# Solution key: coma and the image position of a segmented alignment mark

## Question (20 marks)

A scanner of wavelength $\lambda$ = 248 nm and image-side numerical aperture NA = 0.8 prints an alignment mark whose bars are segmented into fine lines. The segmentation pitch is $P_a$ = 360 nm. A reference grating of pitch $P_b$ = 560 nm is drawn with its centre at the same coordinate. The pupil carries the coma

$$W(\rho,\theta)=c\,(3\rho^3-2\rho)\cos\theta ,$$

with an assumed coefficient $c$ = 4 nm.

1. Set up the smallest set of plane waves that gives a grating image with a fundamental, and find the image. (5 marks)
2. Find the shift of the fundamental and of a printed line. (4 marks)
3. Evaluate the shifts for $P_a$ and $P_b$, and their difference. (4 marks)
4. Find the pitch of zero shift and the condition for two pitches to stay in register. (2 marks)
5. Compare the small model with a general symmetric grating. Apply the comparison to transparent lines of duty $D$ = 0.3 at pitch $P_c$ = 800 nm. (5 marks)

## Premises and conventions

- The illumination is coherent, monochromatic and normal to the mask. The light is polarised along the lines, so a single field component $E$ describes the image.
- Pitches and positions are measured at wafer scale. Each grating is treated as unbounded along $x$, and the wafer lies in the plane of best focus.
- The mask has a real transmission that is even about $x=0$. The lens passes every order with $\rho\le 1$ at unit amplitude and blocks the rest.
- The time factor is $e^{-i\omega t}$. $W$ is an added optical path, a length, so it multiplies the field of an order by $e^{+ikW}$ with $k=2\pi/\lambda$.
- $\theta=0$ denotes the orders that travel towards $+x$ at the wafer. A positive shift is a displacement towards $+x$.

With $q=2\pi/P$, diffraction order $n$ has the lateral dependence $e^{inqx}$ and the pupil radius $|n|\rho_1$, where

$$\rho_1=\frac{\lambda}{P\,\mathrm{NA}} .$$

## Part 1. The three-wave model

A real, even transmission contains the orders $+1$ and $-1$ with equal amplitudes $a_1$. Both lie at the same pupil radius, so the lens passes both or neither. If they were the sole waves, the field would be proportional to $\cos(qx+\varphi)$. Its square contains a constant and the frequency $2q$, but no component at $q$. Adding the zero order supplies a fundamental at $q$ with only one further wave, so three waves form the smallest model.

The corresponding mask is

$$t(x)=a_0+2a_1\cos qx,\qquad a_0>2a_1>0 .$$

For the numbers below, the assumed amplitudes are $a_0$ = 0.5 and $a_1$ = 0.2. The first orders pass if $\rho_1\le 1$.

The zero order crosses the pupil at $\rho=0$, where $W=0$. The order $+1$ has $\theta=0$ and acquires the path

$$W_1=c\,(3\rho_1^3-2\rho_1).$$

The order $-1$ has $\theta=\pi$ and acquires $-W_1$. With $\varphi=kW_1$, the field at the wafer is

$$E(x)=a_0+a_1e^{i(qx+\varphi)}+a_1e^{-i(qx+\varphi)}=a_0+2a_1\cos(qx+\varphi).$$

The intensity follows by squaring:

$$I(x)=a_0^2+2a_1^2+4a_0a_1\cos(qx+\varphi)+2a_1^2\cos(2qx+2\varphi).$$

Both harmonics depend on $x$ through $qx+\varphi$ alone. Coma therefore displaces this image without changing its shape.

*Marks: three orders justified, 2; opposite phases of the first orders, 1; field and intensity, 2.*

## Part 2. Shift of the fundamental and of a printed line

The fundamental $4a_0a_1\cos(qx+\varphi)$ has its maximum where $qx+\varphi=0$. On the branch that starts at zero for $c=0$, the shift is

$$\Delta x=-\frac{\varphi}{q}=-\frac{P}{2\pi}\,\frac{2\pi}{\lambda}\,W_1=-\frac{P}{\lambda}\,c\,\rho_1(3\rho_1^2-2).$$

Since $P\rho_1/\lambda=1/\mathrm{NA}$, this becomes

$$\boxed{\;\Delta x(P)=-\frac{c}{\mathrm{NA}}\left(3\rho_1^2-2\right),\qquad \rho_1=\frac{\lambda}{P\,\mathrm{NA}}\le 1\;}$$

No expansion in $c$ was made. The amplitudes $a_0$ and $a_1$ have cancelled, so the contrast of the mask does not enter the shift.

For the printed line, let an edge form where the intensity equals a threshold $I_t$. Because $a_0>2a_1$, the field is positive everywhere, and $I$ rises monotonically with $\cos(qx+\varphi)$. Any threshold between the minimum and the maximum of $I$ therefore gives two edges per period, placed symmetrically about $\Delta x$. For $I_t=a_0^2$ the edge condition is $\cos(qx+\varphi)=0$, and the edges are

$$x_\pm=\Delta x\pm\frac{P}{4}.$$

The bright line has width $P/2$ and centre $\Delta x$. In this model the printed line and the fundamental thus have the same shift.

*Marks: phase converted to position with the correct sign, 2; reduction to the boxed form, 1; centre of the printed line, 1.*

## Part 3. Numbers and the difference between the targets

The common scale is $\lambda/\mathrm{NA}$ = 310 nm, which is also the smallest pitch whose first orders pass. The boxed formula gives the following values for the model.

| Quantity | Mark, $P_a$ | Reference, $P_b$ |
|---|---:|---:|
| Pitch (nm) | 360 | 560 |
| $\rho_1$ | 0.861 | 0.554 |
| $3\rho_1^2-2$ | 0.225 | −1.08 |
| $\varphi$ (rad) | 0.0196 | −0.0606 |
| $\Delta x$ (nm) | -1.123 | 5.403 |

The two shifts have opposite signs because $3\rho_1^2-2$ changes sign between the two pupil radii.

For the difference, position $a$ minus position $b$, the constant $-2$ cancels:

$$\Delta x_a-\Delta x_b=-\frac{3c}{\mathrm{NA}}\left(\rho_a^2-\rho_b^2\right).$$

Inserting $\rho_a=\lambda/(P_a\mathrm{NA})$ and $\rho_b=\lambda/(P_b\mathrm{NA})$ gives

$$\boxed{\;\Delta x_a-\Delta x_b=\frac{3c\lambda^2}{\mathrm{NA}^3}\left(\frac{1}{P_b^2}-\frac{1}{P_a^2}\right)\;}$$

The value is -6.526 nm, equal to the difference of the two entries in the last row. For $c>0$ the target with the finer pitch lies further towards $-x$.

The cancelled constant has a direct meaning. The term $-2c\rho\cos\theta$ is a tilt of the wavefront, and it moves every pitch by the same amount $+2c/\mathrm{NA}$, here 10 nm. The relative position of the targets comes entirely from the cubic term $3c\rho^3\cos\theta$.

The difference is linear in $c$. Its sensitivity is −1.63 nm of relative displacement per nm of coma coefficient.

*Marks: two shifts, 2; general difference, 1; value with sign, 1.*

## Part 4. Zero shift and register

For $c\ne 0$ the shift vanishes if $3\rho_1^2=2$. The corresponding pitch is

$$P_0=\sqrt{\frac32}\,\frac{\lambda}{\mathrm{NA}},$$

which equals 380 nm. It does not depend on $c$. At this pitch the cubic term and the tilt term give opposite and equal displacements. Finer pitches that still pass the first orders shift towards $-x$ for $c>0$, and coarser ones shift towards $+x$.

The change of sign at $P_0$ is seen when the three-wave shift $\Delta x$ is plotted against the pitch, here for $\lambda$ = 248 nm, NA = 0.8 and the coefficients $c$ = 4 nm and 2 nm. Both curves cross zero at the same pitch, and the marked pitches $P_a$ and $P_b$ lie on opposite sides of it.

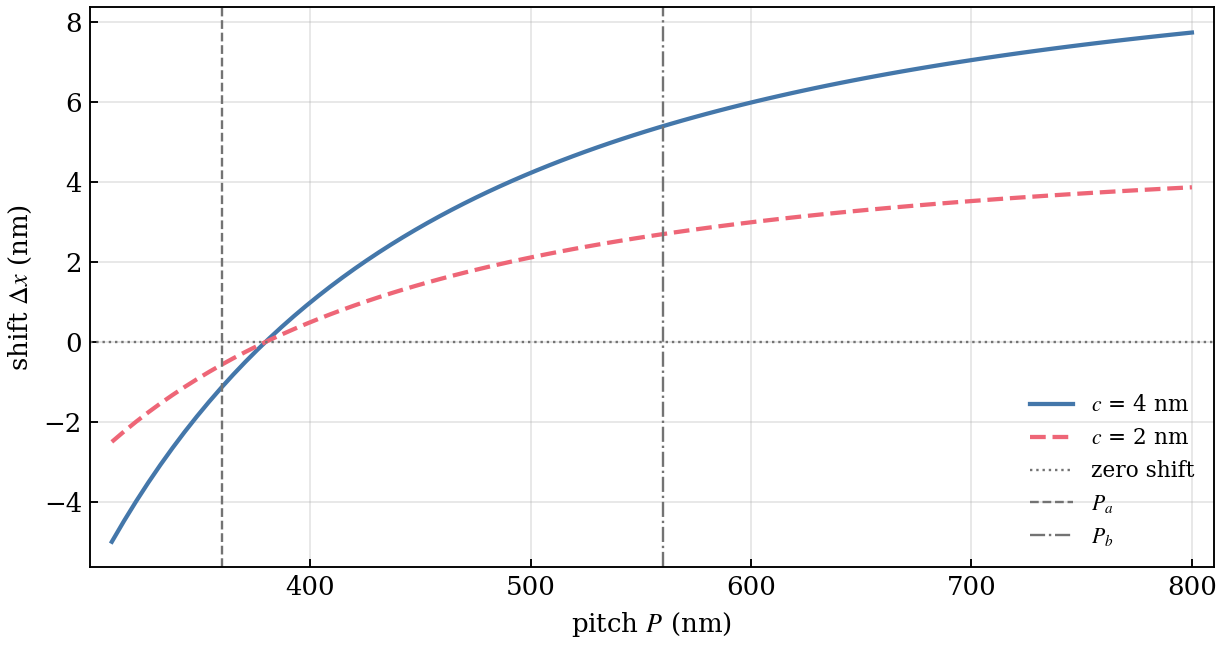

Two targets remain in register for $c\ne0$ if their difference vanishes, which requires $1/P_a^2=1/P_b^2$. Both pitches are positive, so the condition is $P_a=P_b$. A mark segmented at the pitch of its reference therefore has no relative coma shift in this model.

*Marks: $P_0$, 1; equal-pitch condition, 1.*

## Part 5. Comparison with a general symmetric grating

### The fundamental with more orders

Let the mask be

$$t(x)=a_0+2\sum_{n\ge1}a_n\cos nqx ,$$

with real coefficients, and let $N\ge1$ be the largest integer with $N\rho_1\le1$. Order $n$ receives the path

$$W_n=c\,(3n^3\rho_1^3-2n\rho_1),$$

which is odd in $n$ and therefore covers both signs of $n$. With $a_{-n}=a_n$, the coefficient of $e^{iqx}$ in the intensity collects all pairs of neighbouring orders:

$$I_1=\sum_{n=-N}^{N-1}a_{n+1}a_n\,e^{ik(W_{n+1}-W_n)} .$$

The pair $(-n-1,-n)$ has the same amplitude product and the same path difference as the pair $(n,n+1)$. The sum is therefore twice its part with $n\ge0$. The path difference is

$$W_{n+1}-W_n=W_1+9c\,n(n+1)\rho_1^3 ,$$

because $(n+1)^3-n^3-1=3n(n+1)$. Hence

$$I_1=2e^{ikW_1}\left[a_0a_1+\sum_{n=1}^{N-1}a_na_{n+1}\,e^{\,9ikc\,n(n+1)\rho_1^3}\right].$$

The factor in front carries the phase of the three-wave model. If the remaining sum vanishes and $a_0a_1\ne0$, the general grating has the shift of the small model. Each of the following conditions is sufficient:

- The mask is the cosine mask of Part 1, for which $a_n=0$ at $n\ge2$. The result then holds for all $\rho_1\le1$.
- The second orders are blocked, $1/2<\rho_1\le1$. The sum over $n$ is then empty for any line shape that is real and even.
- The mask consists of transparent lines of width $P/2$ on an opaque ground. All even orders except $n=0$ vanish, and each product $a_na_{n+1}$ with $n\ge1$ contains one of them. The result again holds for all $\rho_1\le1$.

Both gratings of Part 3 meet the second condition, since their values of $\rho_1$ lie between 1/2 and 1. Their table entries for $\Delta x$ therefore also hold for the fundamental of binary lines with $a_0a_1\neq0$.

### A grating that meets none of these conditions

Transparent lines of width $DP$, centred at $x=0$ on an opaque ground, have

$$a_0=D,\qquad a_n=\frac{\sin \pi nD}{\pi n}.$$

At $P_c$ the pupil radius of the first order is $\rho_1$ = 0.388. The second orders pass and the third are blocked, so $N=2$ and five waves form the image. The amplitudes are $a_0$ = 0.300, $a_1$ = 0.258 and $a_2$ = 0.151. The bracket reduces to

$$a_1\left(a_0+a_2e^{i\delta}\right),\qquad \delta=18kc\rho_1^3 .$$

Here $a_0>a_2>0$, so the real part of $a_0+a_2e^{i\delta}$ is positive. The additional phase is

$$\psi=\arctan\frac{a_2\sin\delta}{a_0+a_2\cos\delta},$$

and the shift of the fundamental is

$$\Delta x=-\frac{c}{\mathrm{NA}}(3\rho_1^2-2)-\frac{P\psi}{2\pi}.$$

| Mask at $P_c$ | Shift of the fundamental (nm) |
|---|---:|
| Cosine mask, three waves | 7.748 |
| Lines of width $P/2$ | 7.748 |
| Lines of duty $D$, five waves | 3.218 |

The second orders change the shift by -4.530 nm. To first order in $c$, $\psi=\delta\,a_2/(a_0+a_2)$, and the change becomes

$$-\frac{18c\rho_1^2}{\mathrm{NA}}\,\frac{a_2}{a_0+a_2}.$$

It is proportional to $c$, as is the three-wave shift. A smaller coma coefficient therefore reduces both, while their ratio tends to a constant that is not zero. The condition on the orders is needed for small coma too.

*Marks: general sum over neighbouring orders, 2; sufficient conditions, 2; five-wave value, 1.*

## Final answer

For coherent normal illumination and a real, even grating with $a_0a_1\neq0$, the fundamental shifts by $-(c/\mathrm{NA})(3\rho_1^2-2)$ if $\rho_1\le1$ and the pairs of neighbouring orders beyond $(0,\pm1)$ contribute nothing. Two such targets differ by $3c\lambda^2(1/P_b^2-1/P_a^2)/\mathrm{NA}^3$ in position $a$ minus $b$. For the assumed coma, the mark at $P_a$ is displaced by -6.526 nm relative to the reference at $P_b$.